Student: In constrained density functional theory we add V(∫wρ d³r − N_c) to the energy, and at the solution the bracket vanishes at every geometry. The derivative of zero is zero. Why should the force contain a new term?

Lecturer: The bracket stays zero because two changes cancel. The weight and the basis functions move with the nuclei, and the density matrix readjusts. That cancellation lets us replace a piece of the unknown readjustment by a derivative of known integrals, and this derivative is the new term. To show it I need premises.

We use atomic units, clamped nuclei and no external field. Let x be one Cartesian coordinate of one nucleus; the force along it is −dE/dx. The basis functions χ_μ(r) are real, linearly independent and smooth, they decay at infinity, and each is rigidly attached to a nucleus. For each spin σ = α, β a fixed number of orbitals is occupied, each by one electron, and their coefficients form the columns of a matrix C^σ. With the overlap matrix S_μν = ∫χ_μχ_ν d³r, orthonormality reads

(C^σ)ᵀ S C^σ = 1.   (1)

The density matrices are P^σ = C^σ(C^σ)ᵀ and P = P^α + P^β, and the density is ρ = Σ P_μν χ_μχ_ν. A sum without a label runs over all repeated basis indices. The Kohn-Sham energy is

E = Σ P_μν h_μν + ½ Σ P_μν P_λκ (μν|λκ) + E_xc + E_nn.   (2)

Here h contains the kinetic energy and the attraction to the nuclei, (μν|λκ) is the Coulomb integral between the products χ_μχ_ν and χ_λχ_κ, and E_nn is the nuclear repulsion.

Student: Which exchange-correlation functional?

Lecturer: Any differentiable function of P^α, P^β and the nuclear positions that is unchanged by a rigid translation of the whole system. A local functional ∫f(ρ_α, ρ_β) d³r of the spin densities qualifies, and so does Fock exchange, −½ Σ_σ Σ P^σ_μλ P^σ_νκ (μν|λκ). The Fock matrix F^σ is the symmetric matrix that gives the first-order change of E at fixed geometry:

δE = Σ_σ tr(F^σ δP^σ).   (3)

The constraint involves a real, bounded, differentiable weight w(r), which depends on the nuclear positions but not on P. Define w_μν = ∫χ_μ w χ_ν d³r, and let w stand for this matrix wherever it occurs in a matrix expression. We require

∫wρ d³r = tr(Pw) = N_c,   (4)

with a target N_c that does not depend on x. The sign of the multiplier V is fixed by the definition

W = E + V[tr(Pw) − N_c].   (5)

The last premise is that W is stationary in V and in the orthonormal orbitals, and that we follow one branch of such solutions on which C^σ and V are differentiable functions of x and N_c.

Student: You said stationary. Don't you need a minimum?

Lecturer: No, the argument uses first derivatives and nothing higher. Stationarity in V returns (4). For the orbitals, enforce (1) with multiplier matrices ε^σ, which can be taken symmetric because the left side of (1) is symmetric:

L = W − Σ_σ tr[ε^σ((C^σ)ᵀ S C^σ − 1)].

Take one spin and drop its label. A change δC gives δP = δC Cᵀ + C δCᵀ, so tr(M δP) = 2 tr(δCᵀ M C) for any symmetric matrix M. With (3) and (5),

δL = 2 tr[δCᵀ((F + Vw)C − SCε)].

This must vanish for arbitrary δC. Therefore

G^σ C^σ = S C^σ ε^σ, with G^σ = F^σ + Vw.   (6)

I call G^σ the constrained Fock matrix. Multiplying (6) from the left by (C^σ)ᵀ and using (1) gives ε^σ = (C^σ)ᵀ G^σ C^σ. We need not make ε^σ diagonal.

Student: Then these are Kohn-Sham equations with an extra potential Vw. The physical energy is still E, so why can't I put the converged orbitals into the unconstrained gradient formula?

Lecturer: Because that formula presupposes that E is stationary, and here it is W that is stationary. For an orbital change that respects (1) at fixed geometry, δW = 0 means δE = −V tr(w δP). So E changes at first order whenever V is nonzero and the change moves charge into or out of the weighted region.

Let us differentiate E directly. A prime will denote the total derivative with respect to x along the branch. A superscript x will denote the derivative with the density matrices held fixed, while the nuclei, their basis functions and the weight move. The chain rule and (3) give

E′ = E^x + Σ_σ tr(F^σ P^σ′),   (7)

where, from (2),

E^x = Σ P_μν h_μν^x + ½ Σ P_μν P_λκ (μν|λκ)^x + E_xc^x + E_nn^x.   (8)

For the local functional, E_xc^x = Σ_σ Σ P^σ_μν ∫(∂f/∂ρ_σ)(χ_μχ_ν)^x d³r. For Fock exchange it is the exchange expression with each integral replaced by its derivative. Everything in (8) can be evaluated from the solution at one geometry.

Student: But P^σ′ cannot. That looks like a response calculation for each coordinate.

Lecturer: Here your vanishing bracket does its work. Since (4) holds along the whole branch and N_c is fixed, its total derivative is zero:

0 = tr(P w^x) + Σ_σ tr(w P^σ′).   (9)

Multiply (9) by V and add it to (7). The two terms containing P^σ′ combine, and F^σ becomes G^σ:

E′ = E^x + V tr(P w^x) + Σ_σ tr(G^σ P^σ′).   (10)

Now (6) applies. For one spin,

tr(G P′) = 2 tr(C′ᵀ G C) = 2 tr(C′ᵀ S C ε) = tr[(C′ᵀ S C + Cᵀ S C′)ε].

The last equality holds because a matrix and its transpose have the same trace, and both S and ε are symmetric. Differentiating (1) gives

C′ᵀ S C + Cᵀ S C′ = −Cᵀ S^x C.

Hence tr(G P′) = −tr(C ε Cᵀ S^x), by cyclic permutation under the trace. Add the two spins and define the energy-weighted density matrix

Q = Σ_σ C^σ ε^σ (C^σ)ᵀ = Σ_σ P^σ (F^σ + Vw) P^σ.   (11)

Then (10) becomes

dE/dx = E^x − Σ Q_μν S_μν^x + V Σ P_μν w_μν^x.   (12)

This is the result. The first two terms are the Kohn-Sham gradient, with the overlap term built from the constrained Fock matrix. The third is the explicit contribution of the constraint. No derivative of an orbital coefficient remains, and for V = 0 we recover the unconstrained gradient.

Student: You have lost a term. The multiplier changes with geometry, so there should be a dV/dx.

Lecturer: We multiplied (9) by the value of V after differentiating, so V was never differentiated. If you prefer to differentiate W, which equals E along the branch, then dV/dx does appear. Its coefficient is ∂W/∂V = tr(Pw) − N_c, which is zero by (4).

Student: All right. What is inside w_μν^x?

Lecturer: The integrand of w_μν has three factors that can move. By the product rule,

w_μν^x = ∫w[(∂χ_μ/∂x)χ_ν + χ_μ(∂χ_ν/∂x)] d³r + ∫χ_μχ_ν (∂w/∂x) d³r.

Contract with the symmetric matrix P. The two basis-function terms become equal, and the density appears in the last one:

V Σ P_μν w_μν^x = V Σ P_μν ∫2(∂χ_μ/∂x) w χ_ν d³r + V ∫ρ (∂w/∂x) d³r.   (13)

Call these the basis term and the weight term. The basis term would vanish for basis functions fixed in space. The weight term would survive, because it contains no derivative of a basis function: moving a nucleus changes which part of the density is counted in (4).

Student: Then I need ∂w/∂x. What is it for a Hirshfeld weight?

Lecturer: Give each atom K, at position R_K, a fixed, positive, differentiable reference density ρ_K⁰(r − R_K). Let η_K be 1 if the atom belongs to the constrained fragment and 0 otherwise. The weight is

w = Σ_K η_K ρ_K⁰ / ρ⁰, with ρ⁰ = Σ_K ρ_K⁰.   (14)

It is independent of P, as we assumed. In the water dimer cation K runs over six atoms, η_K is 1 on the three atoms of one molecule, and N_c is the number of electrons assigned to that molecule.

A reference density moves rigidly, so ∂ρ_K⁰/∂R_K = −∇ρ_K⁰, where ∇ acts on r. In the quotient rule the numerator of (14) contributes η_K times this derivative divided by ρ⁰, and the denominator contributes −w times the same quantity. Thus

∂w/∂R_K = −(η_K − w) ∇ρ_K⁰ / ρ⁰.   (15)

The atoms of the other molecule have η_K = 0, and they still feel a weight term, because they enter the denominator.

Student: The weight is our own bookkeeping, though. I distrust a force that comes from it. What goes wrong if I drop that term?

Lecturer: The isolated system pushes itself through space. Sum the gradient over all nuclei, which amounts to translating everything rigidly. The energy at fixed P and the overlap matrix are unchanged by this, so the first two terms of (12) each sum to zero.

The basis functions move with the nuclei, so the derivatives of χ_μχ_ν sum to −∇(χ_μχ_ν). The basis terms therefore sum to

−V ∫w ∇ρ d³r = +V ∫ρ ∇w d³r.

I integrated by parts, and the surface term vanishes because w is bounded and ρ decays. Next, summing (15) over K gives −∇w, so the weight terms sum to −V ∫ρ ∇w d³r. The two sums cancel. Without the weight term, the forces would add up to −V ∫ρ ∇w d³r instead of zero.

Student: And the Vw inside Q? Since (13) already differentiates the basis functions in the constraint, that looks like double counting.

Lecturer: Test it by adding a constant k to the weight and kN to the target, where N = tr(PS) is the number of electrons. This is the same constraint, so the force must not change. The matrix w becomes w + kS. Equation (6) is then solved by the same C^σ and V, with each ε^σ increased by Vk times the unit matrix. By (11), Q increases by VkP, and the overlap term of (12) changes by −Vk tr(P S^x). The constraint term changes by +Vk tr(P S^x), and the total is unchanged. If you built Q from F^σ, the first change would be missing and your force would depend on the arbitrary constant k.

Student: So V enters twice. Does it have a meaning of its own?

Lecturer: Repeat the calculation at fixed geometry, with the prime now denoting d/dN_c. No integral changes, so (7) becomes

dE/dN_c = Σ_σ tr(F^σ P^σ′) = Σ_σ tr(G^σ P^σ′) − V tr(w P′).

The sum containing G^σ vanishes by the steps that led to (11), because S is now constant. Differentiating (4) gives tr(w P′) = 1. Hence

dE/dN_c = −V.   (16)

A positive V, which is a repulsive potential where w is positive, means that lowering the population raises the energy. And if you choose to let the target vary with geometry, the chain rule adds −V dN_c/dx to (12).

Student: I would like to see the terms add up for the water dimer cation.

Lecturer: Take a model of it that is small enough to state in full; the numbers will be the model's. Shrink each molecule to one site on the z axis, A at Z_A and B at Z_B, with R = Z_B − Z_A. Each site carries one normalized Gaussian χ_K ∝ exp(−a|r − R_K|²), standing for a lone-pair orbital. It also carries a rigid core, with positive charge density 2χ_K², standing for the nuclei and the remaining electrons. The neutral pair then has four active electrons, and the cation has three: two α and one β. For E_xc take Fock exchange. I assume a = 0.2 bohr⁻² and R = 5.5 bohr.

The overlap between the sites is s = exp(−aR²/2) = 0.0486. The kinetic integrals are 3a/2 on the diagonal and (a/2)(3 − aR²)s off it. Each product χ_μχ_ν is S_μν times a unit Gaussian charge of exponent 2a, centered at A, at B or at the midpoint. Two such charges a distance ℓ apart have the Coulomb energy

γ(ℓ) = erf(ℓ√a)/ℓ, with γ(0) = 2√(a/π).

The cores have the same shape, so γ supplies all the electrostatic integrals in (2), including E_nn = 4γ(R).

Student: And the weight?

Lecturer: Use the neutral molecule's density 2χ_K² as the reference density of each site, and constrain A. With the origin at the midpoint, (14) and (15) give

w = 1/[1 + exp(4aRz)],

∂w/∂Z_A = 4a(z − Z_A) w(1 − w),

∂w/∂Z_B = −4a(z − Z_B) w(1 − w).

These depend on z alone, so the integrals in (13) reduce to one-dimensional quadratures. Since w(−z) = 1 − w(z), and χ_Aχ_B is even in z,

w_AA = (1 + u)/2, w_BB = (1 − u)/2, w_AB = s/2,

where u = ∫χ_A²(2w − 1) d³r.

Pass to the orthonormal pair φ_± = (χ_A ± χ_B)/√(2(1 ± s)). In this pair the weight matrix has both diagonal elements equal to ½ and the off-diagonal element D/2, where D = u/√(1 − s²) = 0.9800.

The α electrons fill both orbitals, so P^α = S⁻¹, and they contribute ½ + ½ = 1 to the population of A. Write the β orbital as cos(θ/2)φ_+ + sin(θ/2)φ_−. It contributes ½ + (D/2) sin θ, and the constraint becomes

N_c = 3/2 + (D/2) sin θ.   (17)

Student: Then set N_c = 1 and put the whole hole on A.

Lecturer: That has no solution in this basis. Because 0 < w < 1 everywhere, the population that any normalized orbital gives to A lies strictly between 0 and 1, which forces D < 1. The smallest population allowed by (17) is (3 − D)/2 = 1.010. Take N_c = 1.1, which gives A a Hirshfeld charge of 0.90.

Student: But now the constraint fixes θ, and nothing is left to vary. What determines V?

Lecturer: Stationarity of W in θ does. The Hartree self-repulsion of the single β electron cancels its Fock exchange, so E is linear in P^β. In the pair φ_±, the elements of P^β are linear in cos θ and sin θ. Reflection through the midplane reverses θ and leaves E unchanged, which excludes a term in sin θ. Therefore

E = E₀ − t cos θ,

where 2t is the energy (2) at θ = π minus that at θ = 0. Evaluating it gives t = 0.0286 hartree. Since t is positive, the lower of the two solutions of (17) has cos θ > 0, and it lies at θ = −0.955 rad. The condition ∂W/∂θ = t sin θ + V(D/2) cos θ = 0 yields

V = −(2t/D) tan θ = 0.08244 hartree.   (18)

This diverges as N_c approaches (3 ± D)/2, so the premise of a differentiable branch confines us to the open interval between those two values. Our target lies inside it.

The multiplier passes through zero at N_c = 3/2, where the two sites share the hole equally, and its magnitude grows steeply as the hole is pushed onto either site. The curve is (18) with θ from (17), at fixed a = 0.2 bohr⁻² and R = 5.5 bohr, and our target N_c = 1.1 is marked. By (16) it is also −dE/dN_c, so the energy rises on both sides of equal sharing.

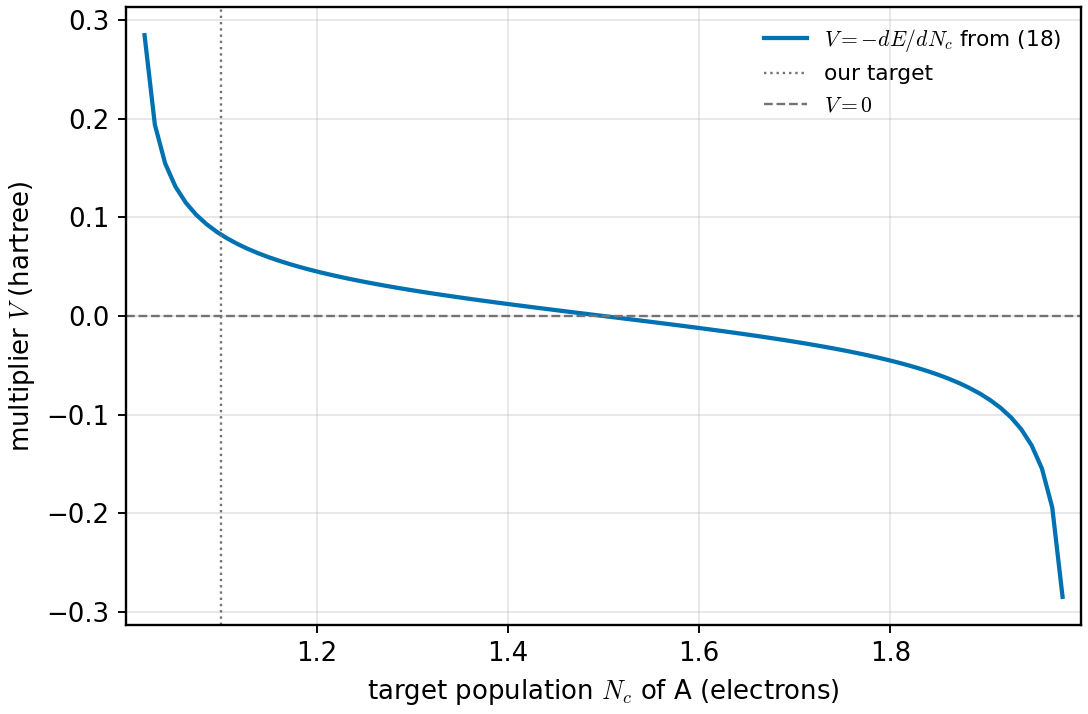

We now have both density matrices and V, and (3) gives the Fock matrices. Here are the contributions to (12) in hartree/bohr, first for x = Z_A and then for x = Z_B. I have split the overlap term according to the two parts of Q in (11).

Derivative at fixed density matrices, E^x: -0.019611 and 0.019611

Overlap term from F^σ: 0.011505 and -0.011505

Overlap term from Vw: -0.000019 and 0.000019

Basis term of (13): -0.001416 and -0.004894

Weight term of (13): 0.003253 and 0.003057

Total dE/dx: -0.006288 and 0.006288

The totals are equal and opposite, and the force −dE/dZ_B pulls B toward A. The weight term on B is 0.49 times the total gradient there. Dropping the weight terms would leave a net force of 0.00631 hartree/bohr along z on the isolated cation.

Student: Equal and opposite totals could still both be wrong. Check them against the energy itself.

Lecturer: Change R by ±0.0001 bohr, recompute all the integrals, solve (17) again at the same N_c, and evaluate (2). The central difference is dE/dR = 0.006288 hartree/bohr, against 0.006288 hartree/bohr from (12). Then hold R fixed and change N_c by ±0.0001. The central difference is dE/dN_c = −0.08244 hartree, against −V = −0.08244 hartree from (18), as (16) requires.